# Does an electron stand still while it carries a phonon?

An electron moving through a polar crystal disturbs the lattice. Quantum mechanically, it is partly a bare electron and partly an electron accompanied by a phonon, a quantum of lattice vibration. Ada and Ben are looking at a calculation for weak coupling $\alpha$ at zero temperature. The orange curve shows how much velocity would be lost if the part with a phonon did not move at all; the teal curve shows the calculated loss.

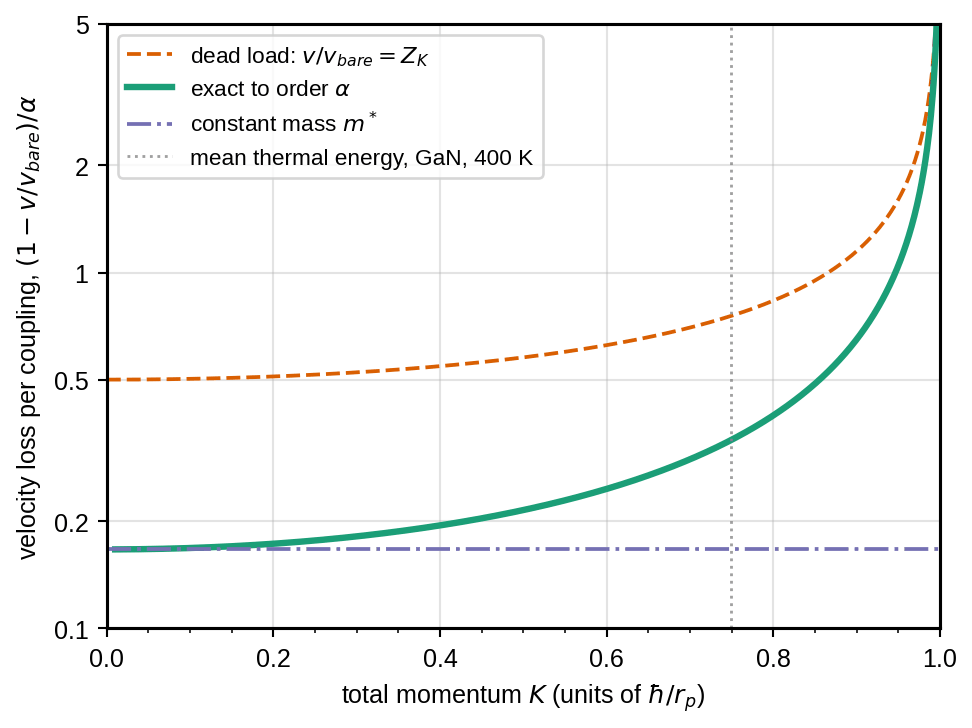

**Ada:** The part with a phonon is dead load. Look at the right edge: teal runs into orange.

**Ben:** Now look at the left edge. Orange starts at 0.5, teal at about 0.17. If that part stood still, they would start together.

**Ada:** So the dead-load idea overestimates the loss threefold. What does the other part do, then?

**Ben:** Orange also gives the probability of finding a phonon, divided by $\alpha$. So teal divided by orange is the fraction of its velocity that the electron loses when a phonon is there. For a slow electron that's one third. It still moves at two thirds of the bare velocity.

**Ada:** And at the dotted line?

**Ben:** Roughly 0.34 over 0.76, so 0.45 is lost and 0.55 kept. The line only marks a typical thermal momentum in gallium nitride; the curves don't include the heat.

**Ada:** Then my dead load is something that develops as the momentum rises. Why at $K=1$?

**Ben:** There the bare electron's kinetic energy equals one phonon's energy. It can hand over all its energy and momentum to a phonon and stop.

**Ada:** So I was right about the edge and wrong about everywhere else.

**Ben:** Yes, but don't read actual velocities off the edge. Both curves shoot upwards there, and a calculation that assumes small losses fails before $K=1$. The left edge is where it is safest, and there your load is moving.